# Band width from the decay inside the gap

**Problem.** Materials A and B are model crystals: parallel chains of alternating cations and anions, treated in a mean-field calculation. Electrons hop only between neighbouring sites of a chain, with strength $t$. At energies inside a gap, the amplitude falls on average by $e^{-\kappa}$ per site. The figure gives $\kappa$ for both materials. Estimate the width of the conduction band of each, although no energy inside the conduction band of A has a point on A's curve.

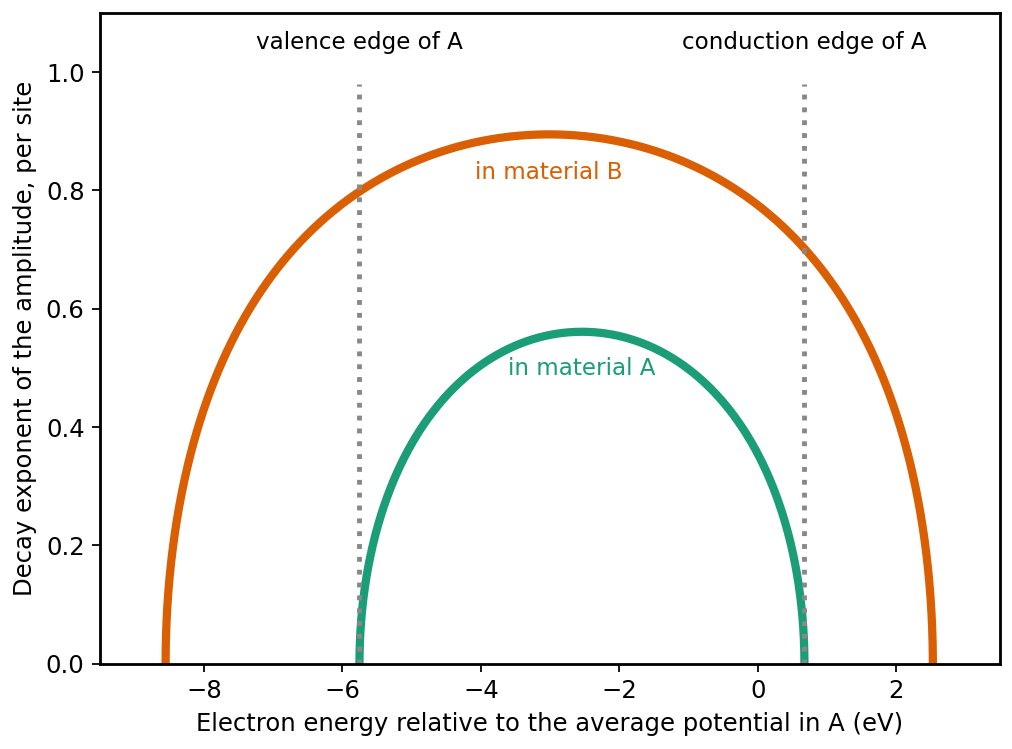

**Relation.** Let $E_0$ be the middle of the gap, $\Delta$ half the gap, and $k$ the phase advance per site. In the bands,

$$(E-E_0)^2=\Delta^2+4t^2\cos^2 k .$$

The band edges lie at $k=\pi/2$. Inside the gap, $k=\pi/2+i\kappa$, which turns $\cos^2k$ into $-\sinh^2\kappa$. At midgap the left side vanishes, so

$$t=\frac{\Delta}{2\sinh\kappa_{\max}} .$$

The feet of an arch thus supply $\Delta$, and its crest supplies $t$.

**Material A.** The feet of the green arch are 6.4 eV apart, so $\Delta=3.2$ eV. The crest is at $\kappa_{\max}\approx0.56$, where $\sinh\kappa_{\max}\approx0.59$:

$$t\approx\frac{3.2}{2\times0.59}\approx2.7\ \text{eV}.$$

The conduction band runs from $k=\pi/2$ to $k=0$. Its width is

$$w=\sqrt{\Delta^2+4t^2}-\Delta\approx\sqrt{3.2^2+5.4^2}-3.2\approx3.1\ \text{eV}.$$

**Material B.** Take the feet and crest of the orange arch through the same two steps. Within reading error, $t$ comes out the same as in A. The arches therefore differ in size only because the cation and anion energies lie further apart in B. That larger separation also narrows the band: you should find $w\approx2.2$ eV.

**Result.** Equal hopping does not mean equal band width. In this pair, the material that damps a midgap electron more strongly also has the narrower conduction band.